The next measurement should determine the temperature of a single electron shared between two tunnel-coupled quantum dots, without calibrating the capacitance signal. The two-level model below, with the electron in thermal equilibrium, shows how to do it.

**Fix the energy scale.** In (a), the vertical distance between two curves of one colour at zero detuning is $2t_c$, where $t_c$ is the tunnel coupling. Microwaves are absorbed when their photon energy matches this gap: near 10.6 GHz for orange, 1.2 GHz for blue. So we take about eight settings of the barrier gate, from 2.5 to 40 µeV, and measure $t_c$ by spectroscopy at each.

**Choose the signal.** Panel (b) shows how readily the electron changes dots as the detuning is swept. At 0 K the central slope is $1/(4t_c)$, so weak coupling gives the steep step. A resonator attached to the gate senses this slope as a quantum capacitance.

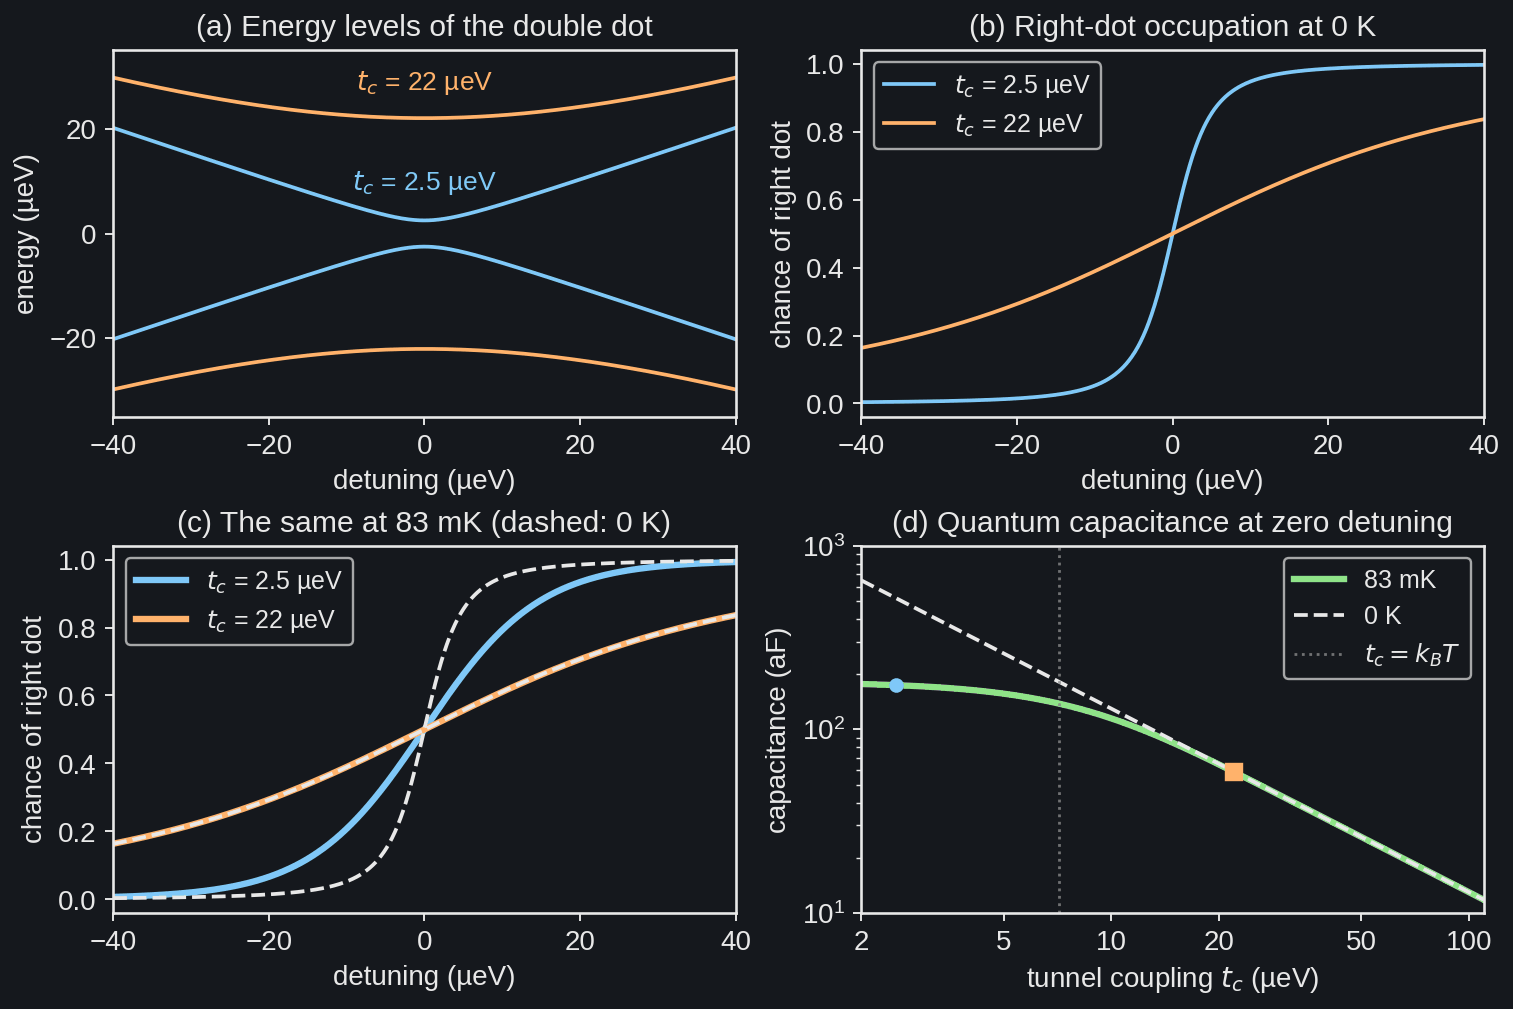

**Let temperature in.** In (c), compare each coloured curve with its dashed partner. Only one of them has moved. Its gap is smaller than $k_BT$, so the upper level is often occupied, and that level favours the opposite dot. The two contributions partly cancel, and the central slope drops to a third. Weak coupling therefore supplies the thermometer, and strong coupling a reference that heat barely touches.

**Combine the two.** At each barrier setting, record the peak capacitance and plot it against $t_c$, as in (d). Draw a line of slope −1 through the strong-coupling points and extend it to the left. Then carry the weak-coupling plateau horizontally to the right until it meets that line. The model gives

$$C \propto \frac{\tanh(t_c/k_BT)}{t_c},$$

so the two meet at $t_c = k_BT$. Read that position off the dotted line and divide by $k_B = 86.2$ µeV/K: you should recover the temperature in the legend. Any constant factor in the capacitance shifts line and plateau together and drops out, provided the gate's lever arm stays the same as the barrier is tuned.

The blue point lies 4% below the limiting plateau, so using its height alone would make the temperature 4% too high. Fitting the full formula removes this error. Going to much weaker coupling is no remedy: with a 265 MHz resonator, $2t_c/h$ at 1.4 µeV is less than three times the drive frequency, and the electron no longer follows adiabatically.

**Test the cause.** Slow detuning noise could also flatten the blue step. Repeat the blue and orange settings with the refrigerator warmed so that the electron should reach 166 mK. If heat sets the width, the blue capacitance falls by almost half and the orange by only about 8%. If blue hardly changes, either noise dominates or the electron is not following the refrigerator, and the crossing point must not yet be called a temperature.

Run time: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
